Pupil shadowing by a particle on a pellicle

The result

An opaque particle of diameter d sits on a pellicle at stand-off s from an EUV mask. For a mask point whose chief ray passes through the particle, the blocked fraction of the imaging cone is, to leading order in small angles,

F = [d / (2 s NAm)]²,

where NAm is the numerical aperture on the mask side and d is much smaller than the width 2 s NAm of the cone at the pellicle.

This guide derives F twice. At each "Predict", cover the lines that follow and write down your own next step first.

Conventions and data

• The particle is a sphere, and s is the height of its centre above the mask.
• The imaging cone is a circular cone of reflected rays about the chief ray. Its half-angle θm obeys sin θm = NAm.
• A ray at angle θ from the chief ray is marked in the pupil at radius ρ = sin θ. The pupil is then a disc of radius NAm.
• "Blocked fraction" means blocked pupil area divided by total pupil area.
• Light travels along straight rays, and the particle casts a geometric shadow.

The example has d = 10 µm, s = 2.5 mm, a wafer-side numerical aperture NA = 0.33 and a reduction M = 4. For an imaging system that obeys the Abbe sine condition, with vacuum on both sides, NAm = NA/M = 0.0825. This gives θm = 4.73°.

The chief ray leaves the mask at an angle α to the mask normal, with an assumed value α = 6°.

Predict: does the particle block imaging light from the mask point at the foot of the perpendicular dropped from it?

It does not. Seen from that point, the particle lies in the direction of the normal, at angle α from the chief ray. Here α exceeds the sum of θm and the angular radius of the particle, so the particle lies outside the imaging cone. The mask point "below" the particle must therefore be found by following the chief ray back from the particle to the mask.

The mask is also lit through the pellicle. Assume that the incoming cone is centred on the mirror direction of the chief ray and has a half-angle no larger than θm. Consider the plane that contains the mask normal at our point and is perpendicular to the plane of incidence. Because θm < α, the incoming cone stays on one side of this plane. The particle's centre lies on the other side, at a distance s tan α = 263 µm, which exceeds d/2. The incoming light for this mask point is therefore unblocked, and the imaging cone alone has to be counted.

Route 1: stand at the mask point and look up

Step 1. Find the distance to the particle.
The chief ray climbs a height s at angle α to the normal, so the distance from the mask point to the particle's centre is

ℓ = s / cos α.

Step 2. Find the last blocked ray.

Predict: at what angle β from the chief ray does a ray just graze the sphere?

A grazing ray is perpendicular to the sphere's radius at the point of contact. The mask point, the contact point and the sphere's centre form a right triangle with hypotenuse ℓ and with side d/2 opposite the angle β. Hence

sin β = d / (2ℓ).

All rays with θ < β are blocked. In the example β < θm, so the whole shadow lies inside the pupil.

Step 3. Turn angles into pupil area.
With ρ = sin θ, the area element in the pupil is

ρ dρ dφ = sin θ cos θ dθ dφ.

Predict: what area does the shadow cover?

Integrate φ from 0 to 2π and θ from 0 to β:

blocked area = 2π ∫ sin θ cos θ dθ = π sin²β.

The same integral taken up to θm gives the total area, π sin²θm = π NAm².

Step 4. Divide.

blocked fraction = sin²β / NAm² = [d / (2 ℓ NAm)]² = cos²α · [d / (2 s NAm)]².

To leading order in α the factor cos²α is 1, and the fraction is F. For the assumed tilt the factor is 0.9891.

Route 2: fix a ray direction and count shadowed mask area

This route does not compute the blocked pupil area of any single mask point. It adds up the loss over the whole mask and then asks how that loss is shared out.

Step 1. Describe the rays.
Take all angles small, so that the sine and the tangent of an angle are equal to leading order. Let x be a position on the mask, and let p₀ + q be the sideways displacement of a ray per unit height. Here p₀ belongs to the chief ray, and q runs over the pupil |q| ≤ NAm. The ray reaches the height of the particle at x + s(p₀ + q).

Put the origin at the particle's centre and write a = d/2. To leading order the sphere acts as a disc of radius a. With u = x + s p₀, the point where the chief ray crosses the pellicle, a ray is blocked when

|u + s q| < a.

The tilt p₀ has been absorbed into u. It moves the shadow sideways on the mask and has no other effect at this order.

Step 2. Add up the loss.
Let f(u) be the blocked fraction for the mask point labelled u.

Predict: for one fixed direction q, how much mask area is shadowed?

The condition describes a disc of radius a centred on u = −s q, so the area is πa² for every q. Averaging over the pupil leaves it unchanged:

∫ f(u) d²u = πa².

Step 3. See how the loss is shared.
Let R = s NAm be the radius of the cone at the pellicle.

Predict: if u moves by a small step δ, what happens to the set of blocked directions?

The set moves by −δ/s and keeps its shape. There are three cases:
• For |u| ≤ R − a, the set lies wholly inside the pupil. Its area does not change as u moves, so f has one constant value f₀.
• For |u| ≥ R + a, the set lies outside the pupil, and f = 0.
• In between, part of the set is cut off, so f lies between 0 and f₀.

Step 4. Trap f₀.
The total loss is at least the part from the inner disc. It is at most what f₀ would give over the outer disc:

f₀ π(R − a)² ≤ πa² ≤ f₀ π(R + a)².

Solving both inequalities for f₀ gives

[a/(R + a)]² ≤ f₀ ≤ [a/(R − a)]².

Predict: what remains when the particle is much smaller than the cone?

As a/R → 0, the ratio of each bound to (a/R)² tends to 1. To leading order, therefore,

f₀ = (a/R)² = [d / (2 s NAm)]² = F.

A particle centred on the chief ray has u = 0, which lies in the constant region.

The numbers

The cone is 2 s NAm = 412.5 µm wide at the pellicle, and

F = 5.88 × 10⁻⁴.

Route 1 with its tilt factor gives 5.81 × 10⁻⁴. The bounds of Route 2 are 5.60 × 10⁻⁴ and 6.17 × 10⁻⁴, and F lies between them.

Route 2 also gives the extent of the shadow. Within its small-angle premises, the loss has its full value f₀ over a mask patch of diameter 2(R − a) = 402 µm. After reduction by M, this patch is 101 µm wide on the wafer.

How sharply does the shadow end at the rim of this patch? The blocked fraction f of Route 2 is plotted against |u| near the rim, with d = 10 µm, s = 2.5 mm and NAm = 0.0825 held fixed. It stays at f₀ up to |u| = R − a = 201 µm and falls to zero at R + a = 211 µm, so the edge is as wide as the particle.

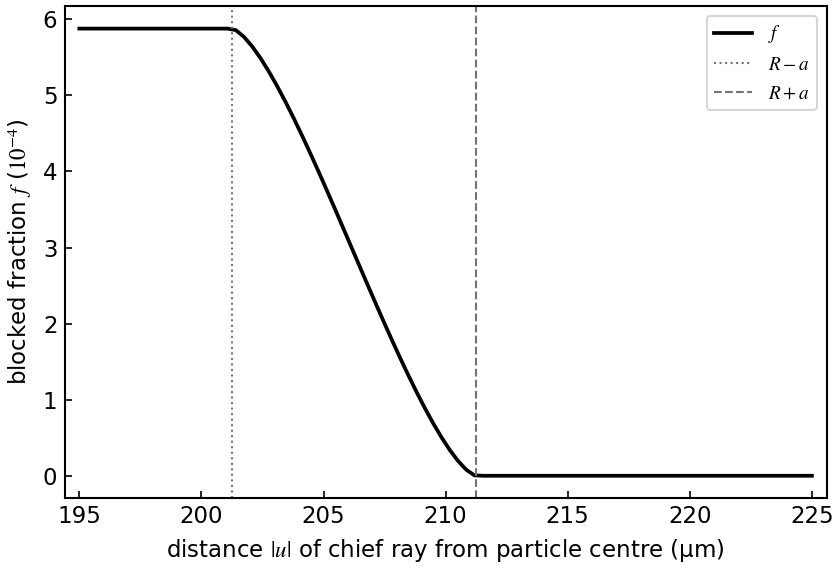

Try it yourself

1. The stand-off is doubled with d and NAm fixed. What happens to F?
Answer: F varies as 1/s², so it falls to one quarter.

2. What particle diameter gives a blocked fraction of 0.01 at the stand-off and aperture of the example?
Answer: set F equal to the allowed fraction and solve for d. This gives d = 2 s NAm √F = 41.2 µm.

What each route assumes

Both routes assume straight rays, an opaque particle, a circular pupil and a blocked fraction measured by pupil area.

Route 1 further assumes a spherical particle centred on the chief ray, with β < θm. Under these premises its expression with cos²α holds without a small-angle expansion. Setting cos²α to 1 adds the premise of small tilt.

Route 2 assumes small angles throughout, including the tilt, and replaces the sphere by a disc at height s. It also needs d much smaller than 2 s NAm, because that premise brings its two bounds together. It does not need the particle to be centred on the chief ray: the same f₀ holds wherever |u| ≤ R − a.